# A single-photon wave packet seen in a mismatched mode

A single photon on a transmission line occupies a temporal mode, described by a complex function $\xi(t)$. An observer who addresses another temporal mode $f(t)$ finds in it a mixture of one photon and vacuum, with weights set by the overlap of the two functions. We derive this reduced state and its Wigner function from the field commutator, obtain $\xi(t)$ for a decaying two-level emitter, and evaluate the overlap for two exponential modes.

## 1. Premises and conventions

Sections 2 to 4 rest on four premises.

1. The line is lossless and free of dispersion. It carries one continuum of bosonic modes, with one transverse field pattern and one direction of propagation.
2. Frequencies are measured from a carrier $\omega_0$, as $\nu=\omega-\omega_0$. We adopt the narrow-band model, in which $\nu$ runs over the whole real axis and each photon is assigned the energy $\hbar\omega_0$ when a flux is converted into a power.
3. The field contains one photon in a pure state and no other excitation.
4. The observer measures operators that belong to a single temporal mode, chosen in advance.

All frequencies and detunings are angular. A positive-frequency amplitude oscillates as $e^{-i\omega t}$, and integrals without limits extend over the whole real axis.

The annihilation operators $b(\nu)$ of the continuum obey

$$
[b(\nu),b^\dagger(\nu')]=\delta(\nu-\nu'),\qquad [b(\nu),b(\nu')]=0,
$$

and the field vacuum satisfies $b(\nu)|\mathrm{vac}\rangle=0$ for every $\nu$. Free evolution multiplies $b(\nu)$ by $e^{-i(\omega_0+\nu)t}$. With the carrier factor removed, the field amplitude at a fixed reference plane is

$$
a(t)=\frac{1}{\sqrt{2\pi}}\int d\nu\, b(\nu)\,e^{-i\nu t}. \tag{1}
$$

Because $\nu$ covers the whole axis, its commutator is a delta function:

$$
[a(t),a^\dagger(t')]=\frac{1}{2\pi}\int d\nu\, e^{-i\nu(t-t')}=\delta(t-t'). \tag{2}
$$

The argument $t$ labels the slice of the travelling field that crosses the reference plane at that time. By premise 1 the same slice crosses any plane farther down the line after a fixed delay and with unchanged form, so the position of the plane merely sets the origin of $t$.

Parseval's theorem turns the total photon number into a time integral,

$$
N=\int d\nu\, b^\dagger(\nu)b(\nu)=\int dt\, a^\dagger(t)a(t). \tag{3}
$$

Thus $a^\dagger(t)a(t)\,dt$ counts the photons in a slice of duration $dt$, and $a^\dagger(t)a(t)$ is the operator of photon flux. The amplitude $a(t)$ has the dimension of time to the power $-1/2$.

For square-integrable functions we define the Fourier transform and the scalar product by

$$
\tilde\xi(\nu)=\frac{1}{\sqrt{2\pi}}\int dt\,\xi(t)\,e^{i\nu t},\qquad
(f,\xi)=\int dt\, f^*(t)\,\xi(t)=\int d\nu\,\tilde f^*(\nu)\,\tilde\xi(\nu), \tag{4}
$$

where the last equality is again Parseval's theorem. A *temporal mode* is a function normalised to $(f,f)=1$.

## 2. The one-photon state and its flux

To each temporal mode $\xi$ belongs a creation operator

$$
A_\xi^\dagger=\int dt\,\xi(t)\,a^\dagger(t)=\int d\nu\,\tilde\xi(\nu)\,b^\dagger(\nu). \tag{5}
$$

The second form follows on inserting the adjoint of Eq. (1) and doing the time integral with Eq. (4). The creation operator is linear in $\xi$, while its adjoint $A_\xi=\int dt\,\xi^*(t)a(t)$ contains the complex conjugate. Equation (2) removes one integration from each of the following commutators:

$$
[a(t),A_\xi^\dagger]=\xi(t),\qquad
[A_f,A_\xi^\dagger]=\int dt\int dt'\,f^*(t)\,\xi(t')\,\delta(t-t')=(f,\xi). \tag{6}
$$

In particular $[A_\xi,A_\xi^\dagger]=1$. Every temporal mode is therefore a harmonic oscillator, and the operators of two orthogonal modes commute.

The single-photon wave packet is

$$
|1_\xi\rangle=A_\xi^\dagger|\mathrm{vac}\rangle=\int dt\,\xi(t)\,a^\dagger(t)|\mathrm{vac}\rangle. \tag{7}
$$

Its squared norm is $\langle\mathrm{vac}|[A_\xi,A_\xi^\dagger]|\mathrm{vac}\rangle=1$. Moving $a(t)$ to the right through $A_\xi^\dagger$ with Eq. (6), and using $a(t)|\mathrm{vac}\rangle=0$, gives

$$
a(t)|1_\xi\rangle=\xi(t)\,|\mathrm{vac}\rangle. \tag{8}
$$

Multiplying Eq. (8) by $a^\dagger(t)$ and integrating over $t$ gives $N|1_\xi\rangle=|1_\xi\rangle$, so the state has the definite photon number one. The scalar product of Eq. (8) with itself, taken at two times, is the first-order correlation function,

$$
\langle a^\dagger(t)a(t')\rangle=\xi^*(t)\,\xi(t').
$$

At equal times this is the mean photon flux,

$$
\Phi(t)=\langle a^\dagger(t)a(t)\rangle=|\xi(t)|^2, \tag{9}
$$

whose time integral is one. The corresponding mean power is $\hbar\omega_0\Phi(t)$.

Two more consequences follow from Eq. (8). The mean field vanishes, $\langle a(t)\rangle=\xi(t)\langle 1_\xi|\mathrm{vac}\rangle=0$, because states of different photon number are orthogonal. Also, a second annihilation operator acts on the vacuum, so $a(t')a(t)|1_\xi\rangle=0$ and the coincidence rate $\langle a^\dagger(t)a^\dagger(t')a(t')a(t)\rangle$ is zero for every pair of times.

## 3. The reduced state in another mode

Let $f$ be the mode of premise 4, so that the observer's operators are functions of $A_f$ and $A_f^\dagger$. We seek the density operator $\rho_f$ of this one oscillator that reproduces all their expectation values in the state $|1_\xi\rangle$. It is the partial trace of $|1_\xi\rangle\langle 1_\xi|$ over the modes orthogonal to $f$.

### Splitting the wave packet

Define the overlap amplitude and its squared modulus,

$$
c=(f,\xi),\qquad \eta=|c|^2=\left|\int dt\, f^*(t)\,\xi(t)\right|^2. \tag{10}
$$

Subtract from $\xi$ its projection on $f$. The remainder $\xi-cf$ is orthogonal to $f$, since $(f,\xi-cf)=c-c=0$, and its squared norm is

$$
(\xi-cf,\;\xi-cf)=1-c\,c^*-c^*c+|c|^2=1-\eta.
$$

A squared norm cannot be negative, so $0\le\eta\le1$. The upper bound is reached when the remainder vanishes, that is, when $f$ equals $\xi$ up to a constant phase factor. For $\eta<1$ we normalise the remainder and obtain a second temporal mode,

$$
f_\perp(t)=\frac{\xi(t)-c\,f(t)}{\sqrt{1-\eta}},\qquad
\xi(t)=c\,f(t)+\sqrt{1-\eta}\;f_\perp(t).
$$

The linearity of Eq. (5) carries this decomposition over to the creation operators:

$$
A_\xi^\dagger=c\,A_f^\dagger+\sqrt{1-\eta}\;A_{f_\perp}^\dagger. \tag{11}
$$

For $\eta=1$ the second term is absent, and what follows holds with that term omitted.

### Splitting the state space

Extend $f_1=f$ and $f_2=f_\perp$ to a complete orthonormal set $f_1,f_2,f_3,\dots$, and write $A_k$ for the annihilation operator of $f_k$. The completeness relation $\sum_k f_k(t)f_k^*(t')=\delta(t-t')$ and Eq. (6) give

$$
a(t)=\sum_k f_k(t)\,A_k,\qquad [A_k,A_l^\dagger]=\delta_{kl}.
$$

The field is thus a countable set of independent oscillators. Its state space is the tensor product of the space of oscillator $f$, with number states $|0\rangle,|1\rangle,\dots$, and the space of all the remaining oscillators. In the latter let $|R_0\rangle$ be the vacuum and $|R_1\rangle=A_{f_\perp}^\dagger|R_0\rangle$ the state with one photon in $f_\perp$. These two states are normalised and mutually orthogonal. Applying Eq. (11) to $|\mathrm{vac}\rangle=|0\rangle\otimes|R_0\rangle$ gives

$$
|1_\xi\rangle=c\,|1\rangle\otimes|R_0\rangle+\sqrt{1-\eta}\;|0\rangle\otimes|R_1\rangle. \tag{12}
$$

### Taking the trace

The projector on this state has four terms:

$$
\begin{aligned}
|1_\xi\rangle\langle1_\xi|={}&\eta\,|1\rangle\langle1|\otimes|R_0\rangle\langle R_0|
+(1-\eta)\,|0\rangle\langle0|\otimes|R_1\rangle\langle R_1|\\
&+\sqrt{1-\eta}\,\Big(c\,|1\rangle\langle0|\otimes|R_0\rangle\langle R_1|
+c^*\,|0\rangle\langle1|\otimes|R_1\rangle\langle R_0|\Big).
\end{aligned}
$$

The trace over the remaining modes replaces $|R_j\rangle\langle R_k|$ by $\langle R_k|R_j\rangle=\delta_{jk}$. The two cross terms vanish, and we are left with

$$
\boxed{\;\rho_f=\eta\,|1\rangle\langle1|+(1-\eta)\,|0\rangle\langle0|,\qquad
\eta=\left|\int dt\,f^*(t)\,\xi(t)\right|^2.\;} \tag{13}
$$

A measurement of the photon number in mode $f$ yields one with probability $\eta$ and zero with probability $1-\eta$. The shapes of the two functions enter through the single number $\eta$, and the phase of $c$ has dropped out. The purity of the reduced state is

$$
\operatorname{Tr}\rho_f^2=\eta^2+(1-\eta)^2=1-2\eta(1-\eta), \tag{14}
$$

which takes its smallest value, $1/2$, at $\eta=1/2$.

The state of the whole field is pure. The reduced state is mixed for $0<\eta<1$ because Eq. (12) is then a Schmidt decomposition with two nonzero coefficients, so that mode $f$ is entangled with $f_\perp$. The probability missing from $f$ resides in the orthogonal modes: Eq. (13) applies to each $f_k$, and completeness gives $\sum_k|(f_k,\xi)|^2=(\xi,\xi)=1$.

## 4. The state in phase space

Define the quadratures of mode $f$ by

$$
X=\frac{A_f+A_f^\dagger}{\sqrt2},\qquad P=\frac{A_f-A_f^\dagger}{i\sqrt2},\qquad [X,P]=i.
$$

In this convention the vacuum variance of each is $1/2$. Written out, $X=2^{-1/2}\int dt\,[f^*(t)a(t)+f(t)a^\dagger(t)]$, so that $f$ is the weight function with which the field is integrated over time.

### Characteristic function

The symmetrically ordered characteristic function is

$$
\chi(u,v)=\big\langle e^{i(uX+vP)}\big\rangle=\big\langle e^{\lambda A_f^\dagger-\lambda^*A_f}\big\rangle,\qquad
\lambda=\frac{iu-v}{\sqrt2},
$$

with real $u$ and $v$. We evaluate it directly in the state $|1_\xi\rangle$, without using Eq. (13). Since the commutator of $A_f$ and $A_f^\dagger$ is a number, the Baker–Campbell–Hausdorff formula gives

$$
e^{\lambda A_f^\dagger-\lambda^*A_f}=e^{-|\lambda|^2/2}\,e^{\lambda A_f^\dagger}\,e^{-\lambda^*A_f}.
$$

Multiplying Eq. (8) by $f^*(t)$ and integrating shows that $A_f|1_\xi\rangle=c\,|\mathrm{vac}\rangle$, and hence $A_f^2|1_\xi\rangle=0$. Both exponential series therefore end after the linear term:

$$
e^{-\lambda^*A_f}|1_\xi\rangle=|1_\xi\rangle-\lambda^*c\,|\mathrm{vac}\rangle,\qquad
\langle1_\xi|\,e^{\lambda A_f^\dagger}=\langle1_\xi|+\lambda c^*\langle\mathrm{vac}|.
$$

The scalar product of these two vectors is $1-\eta|\lambda|^2$. With $k^2=u^2+v^2=2|\lambda|^2$ we find

$$
\chi=e^{-|\lambda|^2/2}\big(1-\eta|\lambda|^2\big)=e^{-k^2/4}\Big(1-\frac{\eta k^2}{2}\Big). \tag{15}
$$

The choice $\xi=f$ gives the function $\chi_1=e^{-|\lambda|^2/2}(1-|\lambda|^2)$ of the number state $|1\rangle$, and the same ordering formula gives $\chi_0=e^{-|\lambda|^2/2}$ for the vacuum. Equation (15) equals $\eta\chi_1+(1-\eta)\chi_0$. Because the characteristic function determines the density operator uniquely, this is a second proof of Eq. (13).

### Wigner function

The Wigner function, normalised to $\int dx\,dp\,W=1$, is the Fourier transform

$$
W(x,p)=\frac{1}{(2\pi)^2}\int du\,dv\;\chi(u,v)\,e^{-i(ux+vp)}.
$$

The Gaussian $e^{-k^2/4}$ transforms into $e^{-r^2}/\pi$, where $r^2=x^2+p^2$. A factor $k^2$ under the integral acts on the transform as $-\nabla^2=-\partial_x^2-\partial_p^2$. With $\nabla^2e^{-r^2}=(4r^2-4)\,e^{-r^2}$ we obtain

$$
W(x,p)=\Big(1+\frac{\eta}{2}\nabla^2\Big)\frac{e^{-r^2}}{\pi}
=\frac{1}{\pi}\big(1-2\eta+2\eta r^2\big)\,e^{-r^2}. \tag{16}
$$

The polynomial factor is smallest at the origin, where

$$
W(0,0)=\frac{1-2\eta}{\pi}. \tag{17}
$$

Hence $W$ is nowhere negative for $\eta\le1/2$. For $\eta>1/2$ it is negative inside a disc of radius

$$
r_0=\sqrt{1-\frac{1}{2\eta}}. \tag{18}
$$

To find the weight of this region, put $s=r^2$. The angular integration turns $dx\,dp$ into $\pi\,ds$, and the polynomial factor becomes $2\eta(s-r_0^2)$. The magnitude of the integral of $W$ over the disc is

$$
V_-=2\eta\int_0^{r_0^2}ds\,(r_0^2-s)\,e^{-s}
=2\eta\big(r_0^2-1+e^{-r_0^2}\big)=2\eta\,e^{-r_0^2}-1, \tag{19}
$$

where the last step uses $2\eta(r_0^2-1)=-1$.

Integrating Eq. (16) over $p$, with $\int dp\,e^{-p^2}=\sqrt\pi$ and $\int dp\,p^2e^{-p^2}=\sqrt\pi/2$, gives the probability density of the quadrature $X$:

$$
w(x)=\frac{1}{\sqrt\pi}\big(1-\eta+2\eta x^2\big)\,e^{-x^2}.
$$

Its mean is zero. With $\int dx\,x^4e^{-x^2}=3\sqrt\pi/4$, its variance is

$$
\langle X^2\rangle=\frac{1-\eta}{2}+\frac{3\eta}{2}=\frac12+\eta. \tag{20}
$$

The Wigner function is rotationally symmetric, so every rotated quadrature has this same distribution. The excess of its variance over the vacuum value equals $\eta$.

## 5. The wave packet of a decaying emitter

To obtain a definite $\xi(t)$ we add three premises. The emitter has two levels, $|g\rangle$ and $|e\rangle$, and the carrier $\omega_0$ is chosen equal to their transition frequency. It couples to the continuum of Section 1 through a rotating-wave interaction of frequency-independent strength, and it has no other channel of decay or dephasing. At $t=0$ it is in $|e\rangle$ and the field is in its vacuum.

We place the reference plane at the emitter and write $\sigma=|g\rangle\langle e|$. The Hamiltonian in the interaction picture is then

$$
H_I(t)=i\hbar\sqrt{\gamma_1}\,\big[\sigma\,a^\dagger(t)-\sigma^\dagger a(t)\big],
$$

where the constant $\gamma_1>0$ has the dimension of a rate. This Hamiltonian conserves $N+\sigma^\dagger\sigma$, which is one initially, so the state keeps the form

$$
|\Psi(t)\rangle=\beta(t)\,|e\rangle|\mathrm{vac}\rangle+\int d\nu\,\varphi(\nu,t)\,b^\dagger(\nu)\,|g\rangle|\mathrm{vac}\rangle,
$$

with $\beta(0)=1$ and $\varphi(\nu,0)=0$. Inserting it into the Schrödinger equation and using Eq. (1) gives

$$
\frac{\partial\varphi}{\partial t}=\sqrt{\frac{\gamma_1}{2\pi}}\;e^{i\nu t}\beta(t),\qquad
\frac{d\beta}{dt}=-\sqrt{\frac{\gamma_1}{2\pi}}\int d\nu\,e^{-i\nu t}\varphi(\nu,t).
$$

The first equation integrates to

$$
\varphi(\nu,t)=\sqrt{\frac{\gamma_1}{2\pi}}\int_0^t dt'\,e^{i\nu t'}\beta(t'). \tag{21}
$$

We substitute this into the second equation and define the frequency integral as the limit of an integral over the symmetric band $-\Lambda<\nu<\Lambda$. Then

$$
\frac{d\beta}{dt}=-\gamma_1\int_0^t dt'\,K(t-t')\,\beta(t'),\qquad
K(t)=\frac{1}{2\pi}\int_{-\Lambda}^{\Lambda}d\nu\,e^{-i\nu t}=\frac{\sin\Lambda t}{\pi t}.
$$

The kernel is even, has unit integral and tends to a delta function as $\Lambda\to\infty$. The integration over $t'$ covers one side of its peak, which carries the weight $\int_0^\infty K\,dt=1/2$. In the limit, therefore, $d\beta/dt=-\gamma_1\beta/2$ for $t>0$, and

$$
\beta(t)=e^{-\gamma_1t/2}.
$$

The excited-state population is $e^{-\gamma_1t}$. This identifies $\gamma_1$ as the *energy* decay rate, the amplitude decaying at half that rate.

As $t\to\infty$ the emitter ends in $|g\rangle$ and the field is left in a state of the form (7), with $\tilde\xi(\nu)=\varphi(\nu,\infty)$. Comparison of Eq. (21) with the transform in Eq. (4) shows that

$$
\xi(t)=\sqrt{\gamma_1}\;e^{-\gamma_1t/2}\,\Theta(t),\qquad
\tilde\xi(\nu)=\sqrt{\frac{\gamma_1}{2\pi}}\;\frac{1}{\gamma_1/2-i\nu}, \tag{22}
$$

where $\Theta$ is the unit step function. By Eq. (9) the flux for $t>0$ is

$$
\Phi(t)=\gamma_1e^{-\gamma_1t}=-\frac{d}{dt}|\beta(t)|^2. \tag{23}
$$

The line thus receives probability at the rate at which the emitter loses it, and the flux integrates to one. The spectrum $|\tilde\xi(\nu)|^2$ is a Lorentzian whose full width at half maximum is $\gamma_1$.

## 6. Overlap of two one-sided exponentials

Let the observer's mode be an exponential that starts at the same instant, with energy decay rate $\gamma_2>0$ and centre frequency $\omega_0+\Delta$:

$$
f(t)=\sqrt{\gamma_2}\;e^{-\gamma_2t/2-i\Delta t}\,\Theta(t),\qquad
\tilde f(\nu)=\sqrt{\frac{\gamma_2}{2\pi}}\;\frac{1}{\gamma_2/2-i(\nu-\Delta)}. \tag{24}
$$

Complex conjugation reverses the sign of the phase, and the overlap amplitude is

$$
c=\sqrt{\gamma_1\gamma_2}\int_0^\infty dt\,e^{-[(\gamma_1+\gamma_2)/2-i\Delta]t}
=\frac{\sqrt{\gamma_1\gamma_2}}{(\gamma_1+\gamma_2)/2-i\Delta}. \tag{25}
$$

The upper limit contributes nothing because $\gamma_1+\gamma_2>0$. The frequency form of the scalar product gives the same result. In

$$
c=\frac{\sqrt{\gamma_1\gamma_2}}{2\pi}\int\frac{d\nu}{[\gamma_2/2+i(\nu-\Delta)]\,[\gamma_1/2-i\nu]}
$$

the integrand falls as $\nu^{-2}$, so the contour may be closed in the lower half plane. It encloses the single pole $\nu=-i\gamma_1/2$, with residue $i/[(\gamma_1+\gamma_2)/2-i\Delta]$, and the factor $-2\pi i$ of the clockwise contour restores Eq. (25).

Taking the squared modulus and multiplying numerator and denominator by four, we obtain

$$
\boxed{\;\eta=\frac{4\gamma_1\gamma_2}{(\gamma_1+\gamma_2)^2+4\Delta^2}.\;} \tag{26}
$$

### Rate mismatch and detuning

Equation (26) is symmetric in the two rates and even in $\Delta$. Its complement is

$$
1-\eta=\frac{(\gamma_1-\gamma_2)^2+4\Delta^2}{(\gamma_1+\gamma_2)^2+4\Delta^2},
$$

so a pure one-photon state in mode $f$ requires both $\gamma_2=\gamma_1$ and $\Delta=0$. The two kinds of mismatch can be displayed as separate factors:

$$
\eta=\eta_\gamma\,\eta_\Delta,\qquad
\eta_\gamma=\frac{4\gamma_1\gamma_2}{(\gamma_1+\gamma_2)^2},\qquad
\eta_\Delta=\frac{1}{1+4\Delta^2/(\gamma_1+\gamma_2)^2}. \tag{27}
$$

The first is the squared ratio of the geometric to the arithmetic mean of the rates. The second is a Lorentzian in the detuning that falls to $1/2$ at $|\Delta|=(\gamma_1+\gamma_2)/2$.

Neither equal flux profiles nor equal spectra guarantee a match. For $\gamma_2=\gamma_1$ the profiles $|f(t)|^2$ and $|\xi(t)|^2$ coincide, yet $\eta\to0$ as $|\Delta|\to\infty$. The rising exponential $\xi(-t)$, on the other hand, has the same Lorentzian spectrum as $\xi(t)$, yet its overlap with $\xi(t)$ is zero because the two functions occupy opposite halves of the time axis.

### Best rate at a given detuning

Introduce $\Gamma=\sqrt{\gamma_1^2+4\Delta^2}$ and divide the numerator and denominator of Eq. (26) by $\gamma_2$:

$$
\eta=\frac{4\gamma_1}{2\gamma_1+\gamma_2+\Gamma^2/\gamma_2}.
$$

The inequality of the arithmetic and geometric means gives $\gamma_2+\Gamma^2/\gamma_2\ge2\Gamma$, with equality at $\gamma_2=\Gamma$. At fixed $\gamma_1$ and $\Delta$ the optimum is therefore

$$
\gamma_2^{\mathrm{opt}}=\sqrt{\gamma_1^2+4\Delta^2},\qquad
\eta_{\max}=\frac{2\gamma_1}{\gamma_1+\sqrt{\gamma_1^2+4\Delta^2}}. \tag{28}
$$

For any nonzero detuning, the best mode of the form (24) decays faster than the photon's wave packet.

### Condition for a negative Wigner function

By Eq. (26), the condition $\eta>1/2$ reads $(\gamma_1+\gamma_2)^2+4\Delta^2<8\gamma_1\gamma_2$. Completing the square in $\gamma_2$ turns it into

$$
(\gamma_2-3\gamma_1)^2+4\Delta^2<8\gamma_1^2. \tag{29}
$$

On resonance this requires $3-2\sqrt2<\gamma_2/\gamma_1<3+2\sqrt2$. For a ratio of rates within this interval, the Wigner function has a negative region as long as $|\Delta|$ is below

$$
\Delta_c=\tfrac12\sqrt{8\gamma_1\gamma_2-(\gamma_1+\gamma_2)^2}. \tag{30}
$$

For $|\Delta|\ge\sqrt2\,\gamma_1$ no choice of $\gamma_2$ satisfies Eq. (29).

### Unequal starting times

Replace $f(t)$ by $f(t-\tau)$. If the observer's mode starts late, $\tau>0$, shift the integration variable by $\tau$ and use $\xi(t+\tau)=e^{-\gamma_1\tau/2}\xi(t)$ for $t>0$. The amplitude $c$ is then multiplied by $e^{-\gamma_1\tau/2}$. If the mode starts early, $\tau<0$, the integral still begins at $t=0$. There $f(t+|\tau|)=e^{-(\gamma_2/2+i\Delta)|\tau|}f(t)$, and $c$ is multiplied by the complex conjugate of this exponential factor. With $\eta$ given by Eq. (26), the one-photon weight becomes

$$
\eta_\tau=\begin{cases}\eta\,e^{-\gamma_1\tau}, & \tau\ge0,\\ \eta\,e^{-\gamma_2|\tau|}, & \tau<0.\end{cases} \tag{31}
$$

If $\eta>1/2$, the Wigner function keeps a negative region for starting times in the window

$$
-\frac{\ln2\eta}{\gamma_2}<\tau<\frac{\ln2\eta}{\gamma_1}. \tag{32}
$$

## 7. Illustration: a transmon releasing a photon into a coplanar line

Consider a model of a transmon at the end of a semi-infinite niobium coplanar line, so that the emission enters a single outgoing channel. The transmon is represented by the two-level emitter of Section 5. The line is taken to be lossless, free of dispersion and initially in its vacuum, so no material property of niobium enters, and the results are those of the model.

We assume a transition frequency $\omega_0/2\pi$ = 6 GHz and an energy decay rate $\gamma_1/2\pi$ = 2 MHz. For the weight function with which the outgoing field is integrated we assume the form (24), with $\gamma_2/2\pi$ = 5 MHz and $\Delta/2\pi$ = 1 MHz.

The excited state has the lifetime $1/\gamma_1$ = 79.6 ns, while the profile $|f(t)|^2$ decays in $1/\gamma_2$ = 31.8 ns. By Eq. (23) the flux starts at 1.26 × 10⁷ photons per second, which corresponds to a mean power $\hbar\omega_0\gamma_1$ = 5.00 × 10⁻¹⁷ W.

Equation (27) gives the rate factor $\eta_\gamma$ = 0.816 and the detuning factor $\eta_\Delta$ = 0.925. Their product is $\eta$ = 0.755, so the reduced state (13) contains one photon with this probability and vacuum with probability 0.245. The table compares it with the state in the matched mode $f=\xi$.

| Quantity | Equation | Assumed mode | Matched mode |
|---|---|---|---|
| One-photon weight $\eta$ | (26) | 0.755 | 1 |
| Purity $\operatorname{Tr}\rho_f^2$ | (14) | 0.630 | 1 |
| Quadrature variance $\langle X^2\rangle$ | (20) | 1.25 | 3/2 |
| Central value $W(0,0)$ | (17) | −0.162 | −0.318 |
| Radius $r_0$ of the negative disc | (18) | 0.581 | 0.707 |
| Negative weight $V_-$ | (19) | 0.0771 | 0.213 |

At the same detuning, Eq. (28) shows that lowering $\gamma_2/2\pi$ to 2.83 MHz would raise the one-photon weight to 0.828.

With the assumed parameters $\eta$ exceeds $1/2$, and the Wigner function is negative at the origin. For the assumed rates and a common starting time it stays negative up to a detuning $\Delta_c/2\pi$ = 2.78 MHz, by Eq. (30). At the assumed detuning, Eq. (32) shows that it stays negative if the weight function starts less than 13.1 ns before, or less than 32.8 ns after, the beginning of the emission.

How far may the observer's rate depart from the emitter's before the Wigner function loses its negative region? The figure shows $\eta$ of Eq. (26) against $\gamma_2/2\pi$ for three detunings, with $\gamma_1/2\pi$ = 2 MHz and a common starting time; the negative region exists wherever a curve lies above $1/2$. On resonance this holds from 0.343 to 11.7 MHz, while detuning lowers the maximum, moves it to faster rates and narrows the interval, until at $\Delta=\sqrt2\,\gamma_1$ the curve only touches $1/2$ at $\gamma_2=3\gamma_1$.

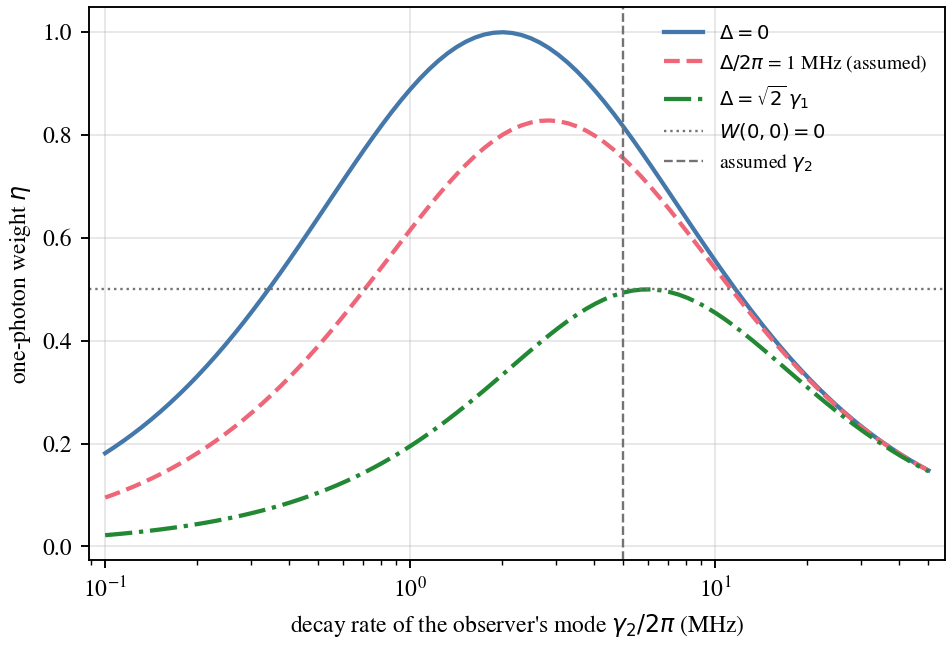

